\section*{Faradaic thickness of the anodic interfacial oxide}

\subsection*{Question (12 marks)}

In a model of anodic bonding, an amorphous silicon interlayer of thickness $L=100\,\mathrm{nm}$ is the anode and faces a glass that supplies oxide ions $\mathrm{O^{2-}}$. The charge passed per area is $q=0.05\,\mathrm{C\,cm^{-2}}$, counted positive for conventional current from silicon into glass. An assumed fraction $f=0.8$ of this charge oxidises silicon to $\mathrm{SiO_2}$; the remainder forms no oxide.

Both layers are flat and uniform, and no oxide is present at the start. The oxide keeps all the silicon that is oxidised, and all its oxygen arrives as $\mathrm{O^{2-}}$ carried by the charge $fq$. The assumed densities are $\rho=2.2\,\mathrm{g\,cm^{-3}}$ for the oxide and $\rho_{\mathrm{Si}}=2.3\,\mathrm{g\,cm^{-3}}$ for the interlayer. The molar masses are $M=60.08\,\mathrm{g\,mol^{-1}}$ for $\mathrm{SiO_2}$ and $M_{\mathrm{Si}}=28.09\,\mathrm{g\,mol^{-1}}$ for silicon. The Faraday constant is $F=N_{\mathrm A}e$, with $N_{\mathrm A}$ the Avogadro constant and $e>0$ the elementary charge.

Find the oxide thickness $d$ and the thickness of silicon left. Then locate the fault in the attempt below and state the error it causes.

\subsection*{Wrong attempt (0 marks)}

\textbf{This attempt is wrong and reaches a wrong answer.} It argues as follows. Each oxide ion carries two negative charges, so the formation of one $\mathrm{SiO_2}$ unit releases
\begin{equation}
z_{\mathrm w}=2
\label{eq:fault}
\end{equation}
electrons. The amount of oxide per area is then $fq/(2F)$. Multiplication by $M/\rho$ gives the thickness
\begin{equation}
d_{\mathrm w}=\frac{f q M}{2F\rho}=56.6\,\mathrm{nm}.
\label{eq:wrong}
\end{equation}
The same amount of silicon is taken from the interlayer, which loses
\begin{equation}
s_{\mathrm w}=\frac{f q M_{\mathrm{Si}}}{2F\rho_{\mathrm{Si}}}=25.3\,\mathrm{nm}
\end{equation}
and keeps $74.7\,\mathrm{nm}$.

\subsection*{Symptom (3 marks)}

Count the oxygen. Each arriving ion carries a charge of magnitude $2e$, so the charge $fq$ delivers, per area,
\begin{equation}
N_{\mathrm O}=\frac{fq}{2e}=1248\,\mathrm{nm^{-2}}
\label{eq:supply}
\end{equation}
oxygen atoms. An oxide film of thickness $d_{\mathrm w}$ contains two oxygen atoms per formula unit, hence
\begin{equation}
\frac{2\rho N_{\mathrm A}d_{\mathrm w}}{M}
=\frac{fqN_{\mathrm A}}{F}
=\frac{fq}{e}
=2497\,\mathrm{nm^{-2}}.
\end{equation}
This is $2N_{\mathrm O}$. The claimed film holds twice the oxygen that the charge has delivered, which contradicts the premise on the origin of the oxygen.

\subsection*{Faulty line (2 marks)}

The fault is equation (\ref{eq:fault}). Two electrons correspond to one oxide ion, but one $\mathrm{SiO_2}$ unit takes up two such ions. The attempt has assigned the charge of a single ion to the whole formula unit.

\subsection*{Mended derivation (5 marks)}

Write the anode reaction with unknown coefficients $a$ and $z$:
\begin{equation}
\mathrm{Si}+a\,\mathrm{O^{2-}}\longrightarrow \mathrm{SiO_2}+z\,\mathrm{e^-}.
\end{equation}
The oxygen balance and the charge balance are
\begin{equation}
a=2,\qquad -2a=-z,
\end{equation}
so $z=4$. One mole of $\mathrm{SiO_2}$ therefore requires the charge $4F$, and the amount formed per area is
\begin{equation}
n=\frac{fq}{4F}.
\end{equation}
The oxide mass per area is $\rho d=Mn$, which gives
\begin{equation}
d=\frac{f q M}{4F\rho}=28.3\,\mathrm{nm}.
\label{eq:right}
\end{equation}
Each mole of oxide consumes one mole of silicon. The interlayer loses
\begin{equation}
s=\frac{M_{\mathrm{Si}}n}{\rho_{\mathrm{Si}}}
=\frac{f q M_{\mathrm{Si}}}{4F\rho_{\mathrm{Si}}}
=12.7\,\mathrm{nm},
\end{equation}
and $L-s=87.3\,\mathrm{nm}$ of silicon is left.

The interlayer can supply this silicon if $s\le L$, that is, if
\begin{equation}
fq\le\frac{4F\rho_{\mathrm{Si}}L}{M_{\mathrm{Si}}}
=0.316\,\mathrm{C\,cm^{-2}}.
\end{equation}
Here $fq=0.0400\,\mathrm{C\,cm^{-2}}$, so the condition is met.

The oxygen count now closes: a film of thickness $d$ contains $2\rho N_{\mathrm A}d/M=fq/(2e)$ oxygen atoms per area, equal to the supply in equation (\ref{eq:supply}).

\subsection*{Size of the error (2 marks)}

Dividing equation (\ref{eq:wrong}) by equation (\ref{eq:right}) gives
\begin{equation}
\frac{d_{\mathrm w}}{d}=\frac{4}{2}=2,
\qquad
\frac{d_{\mathrm w}-d}{d}=1.
\end{equation}
The factors $f$, $q$, $M$ and $\rho$ cancel, so the relative error does not depend on the assumed fraction or density. The errors in nanometres do depend on them. With the error defined as the wrong value minus the mended value, the model gives, in nm:

\begin{center}
\begin{tabular}{lrrr}
\hline
Thickness & Wrong & Mended & Error \\
\hline
Oxide formed & $56.6$ & $28.3$ & $28.3$ \\
Silicon consumed & $25.3$ & $12.7$ & $12.7$ \\
Silicon left & $74.7$ & $87.3$ & $-12.7$ \\
\hline
\end{tabular}
\end{center}

The slip overstates the oxide thickness by $28.3\,\mathrm{nm}$ and understates the remaining silicon by $12.7\,\mathrm{nm}$.

How does the error in the oxide thickness grow with the charge passed? The figure shows $d_{\mathrm w}$ and $d$ against $q$, with $f=0.8$ and $\rho=2.2\,\mathrm{g\,cm^{-3}}$ held fixed, and the vertical line marks the given charge. Both thicknesses rise in proportion to $q$, so the gap between them widens steadily while their ratio stays at 2.

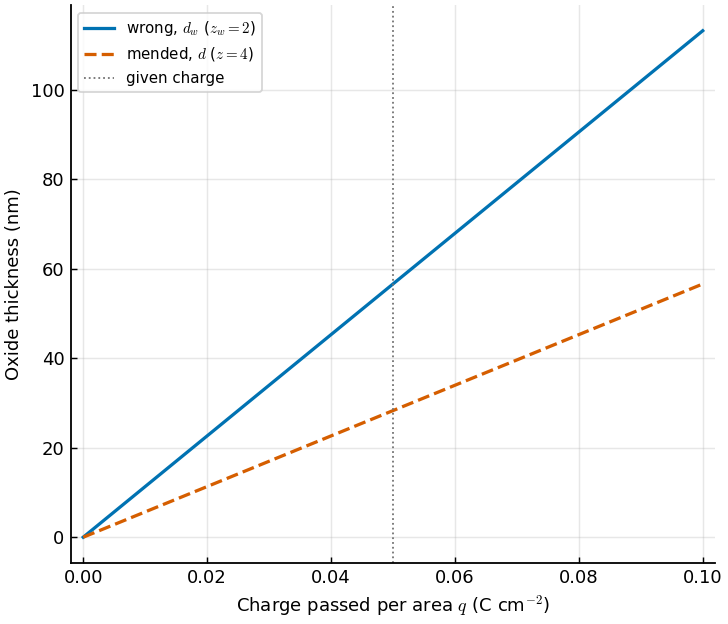

